How far an exponential line overshoots a Gaussian fail tail

Student: I have the bit-fail tail of a 1 Mb SRAM array. On a log scale it looks straight beyond some threshold. I want to extend that line to 64 Mb. What could go wrong?

Lecturer: Let's fix a model first. Let X be the loss of read margin of a bit, with its mean subtracted and divided by its standard deviation σ. Assume that X is standard normal, with density φ(x) = exp(−x²/2)/√(2π) and upper tail Q(x) = P(X > x). A bit fails at level x if X > x. Your line starts at the correct value Q(t) and falls with slope t per σ, which is the slope of −ln φ at t. For z > t, define the overestimate

R = Q(t) exp(−t(z − t)) / Q(z).

The claim is that, for large t,

R ≈ R₀ = (z/t) exp((z − t)²/2).

Student: And if I fit a generalized Pareto law instead, its shape is zero, because the Gaussian tail is of exponential type.

Lecturer: That is its limit as t → ∞. At finite t we must compute it. The Pareto law for an excess y = x − t is S(y) = (1 + ξy/s)^(−1/ξ), with scale s and shape ξ, wherever the bracket is positive. The exponential law is the limit ξ → 0. The hazard −S′/S equals 1/(s + ξy), so the reciprocal hazard is a straight line with slope ξ. The Gaussian hazard is h(x) = φ(x)/Q(x). I match the value and slope of 1/h at the threshold:

s = 1/h(t), ξ = (1/h)′(t).

The second claim is ξ ≈ −1/t² for large t.

FIRST DERIVATION: THE TAIL INTEGRAL

Student: Show me without quoting an expansion of Q.

Lecturer: Shift the integration variable to the start of the tail, then put u = v/x:

Q(x) = φ(x) ∫₀^∞ exp(−xu − u²/2) du = [φ(x)/x] g(x),

g(x) = ∫₀^∞ exp(−v) exp(−v²/(2x²)) dv.

Insert this at t and at z:

R = (z/t) · [φ(t)/φ(z)] · exp(−t(z − t)) · g(t)/g(z).

The exponent is (z² − t²)/2 − tz + t² = (z − t)²/2. Hence R = R₀ g(t)/g(z).

Student: You still have to get rid of g.

Lecturer: The integrand of g grows with x and stays below exp(−v) for v > 0. So g increases and is less than 1. For a > 0,

a − a²/2 < 1 − exp(−a) < a.

With a = v²/(2x²), and with ∫₀^∞ v² exp(−v) dv = 2 and ∫₀^∞ v⁴ exp(−v) dv = 4!, this gives

1/x² − 3/x⁴ < 1 − g(x) < 1/x².

Therefore 1 − 1/t² < R/R₀ < 1 for every z > t. The ratio tends to 1 as t grows, which proves the first claim.

Student: And the shape?

Lecturer: Write M(x) = 1/h(x) = ∫₀^∞ exp(−xu − u²/2) du. Differentiating under the integral gives M′ = −∫₀^∞ u exp(−xu − u²/2) du. The integral of (x + u) exp(−xu − u²/2) from 0 to ∞ is 1, because the integrand is a total derivative. So xM − M′ = 1, and

ξ = M′(t) = tM(t) − 1 = g(t) − 1.

The bounds on g now give −1/t² < ξ < −1/t² + 3/t⁴. The shape is negative, and t²ξ → −1.

SECOND DERIVATION: GROWTH OF THE HAZARD

Student: One clever integral doesn't convince me. Can you get there without g?

Lecturer: Yes, from a differential equation and conditional moments. Since φ′ = −xφ and Q′ = −φ,

h′ = h² − xh = h(h − x), so (ln h)′ = h − x.

Hold t fixed and let the end point x of the extrapolation move. Then

d ln R/dx = h(x) − t = (x − t) + (ln h)′.

At x = t we have R = 1. Integrating from t to z yields

R = [h(z)/h(t)] exp((z − t)²/2).

Student: So the exponential comes from a hazard that keeps rising while my line holds it constant. But why is h(z)/h(t) close to z/t?

Lecturer: Look at the bits with X > x. Integrating sφ(s) and s²φ(s) from x to ∞ by parts gives the conditional mean h and the conditional second moment 1 + xh. The mean excess is e = h − x > 0. The conditional variance is 1 + xh − h² = 1 − he, and it is positive. Hence e < 1/h < 1/x, and

x < h(x) < x + 1/x.

It follows that 1/(1 + 1/t²) < R/R₀ < 1 + 1/z². Both bounds tend to 1 for large t, so the first claim is proved again.

Student: The shape too, please, by this route.

Lecturer: From the equation for h′,

ξ = (1/h)′ = −h′/h² = −e/h, taken at t.

Since e < 1/h and h > t, we have −ξ < 1/t². For the other side I need a lower bound on e. The mean squared excess over t is (1 + th) − 2th + t² = 1 − te. The hazard beyond t exceeds t, so the probability of an excess above y is less than exp(−ty) for y > 0. The mean squared excess is therefore less than 2∫₀^∞ y exp(−ty) dy = 2/t². That gives te > 1 − 2/t². Since th < t² + 1, for t² > 2

(1 − 2/t²)/(t² + 1) < −ξ < 1/t².

Again t²ξ → −1.

THE STEP FROM 1 Mb TO 64 Mb

Student: A shape that tends to zero can't matter much.

Lecturer: Test that. With w = (z − t)/s, the Pareto law has ln S = −w + ξw²/2 + higher powers of w. Put s ≈ 1/t and ξ ≈ −1/t². The quadratic term becomes −(z − t)²/2. That small shape carries the very exponent your line misses.

Student: Numbers, then.

Lecturer: Take 1 Mb = 2²⁰ bits and an assumed expected count of 100 bits beyond the threshold in the 1 Mb array. The Gaussian model puts the threshold at t = 3.73. Choose z so that the expected count in 64 Mb is one bit, which gives z = 5.54. Your line predicts 7.43 bits there. The formula R₀ gives 7.67, slightly above, as the first derivation requires.

Student: My fitting routine doesn't use slope t. It uses one over the mean excess.

Lecturer: Then your slope is 1/e(t), which exceeds h(t) and so exceeds t. The overestimate is multiplied by exp(−(1/e(t) − t)(z − t)). In this model, with the mean excess at its expected value, the prediction falls to 3.25 bits. It is still too high, but R₀ belongs to slope t and shouldn't be quoted for your fit.

Student: So I switch to the matched Pareto law and I'm done?

Lecturer: Its shape here is ξ = −0.0602, against −0.0718 from −1/t². It predicts 0.518 bits, which is too low. The reason is in M: its second derivative ∫₀^∞ u² exp(−xu − u²/2) du is positive, so M lies above its tangent at t. The matched Pareto law follows that tangent, so its hazard is too large and its tail falls too fast.

The curve for your line of slope t bends upward all the way, even on a log scale. Each curve is the count predicted beyond a level x, divided by the Gaussian count, with the threshold held at t = 3.73. At the marked level z, both exponential lines lie above the Gaussian tail and the matched Pareto law lies below it.

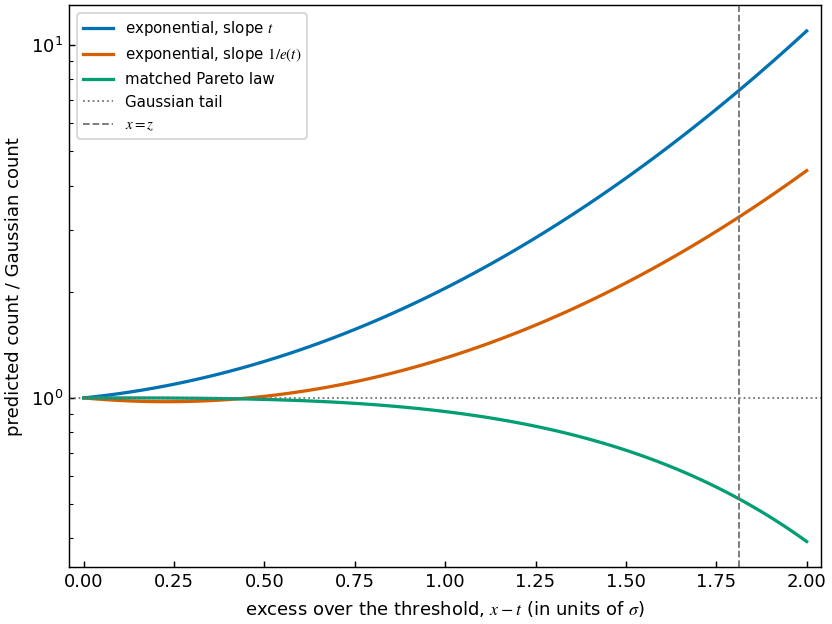

WHAT EACH ROUTE ASSUMES

Student: What did I have to accept?

Lecturer: Both routes assume a line anchored at the correct Q(t), slope t, z > t > 0, and a Gaussian form from t upward. A common factor on the whole tail beyond t cancels in R and in h, so the body of the distribution may differ. Expected counts add up bit by bit, so independence between bits isn't needed.

The first route uses the density explicitly, as an integral over the whole tail. It needs large t to replace g(t)/g(z) by 1.

The second route uses the density through φ′ = −xφ, together with boundary terms that vanish at infinity and a positive conditional variance. It needs large t to replace h(z)/h(t) by z/t.

Student: And my 1 Mb data support the Gaussian form out to z?

Lecturer: The expected number of bits beyond z in 1 Mb is 1/64. Out there, the Gaussian form is a premise you bring to the data.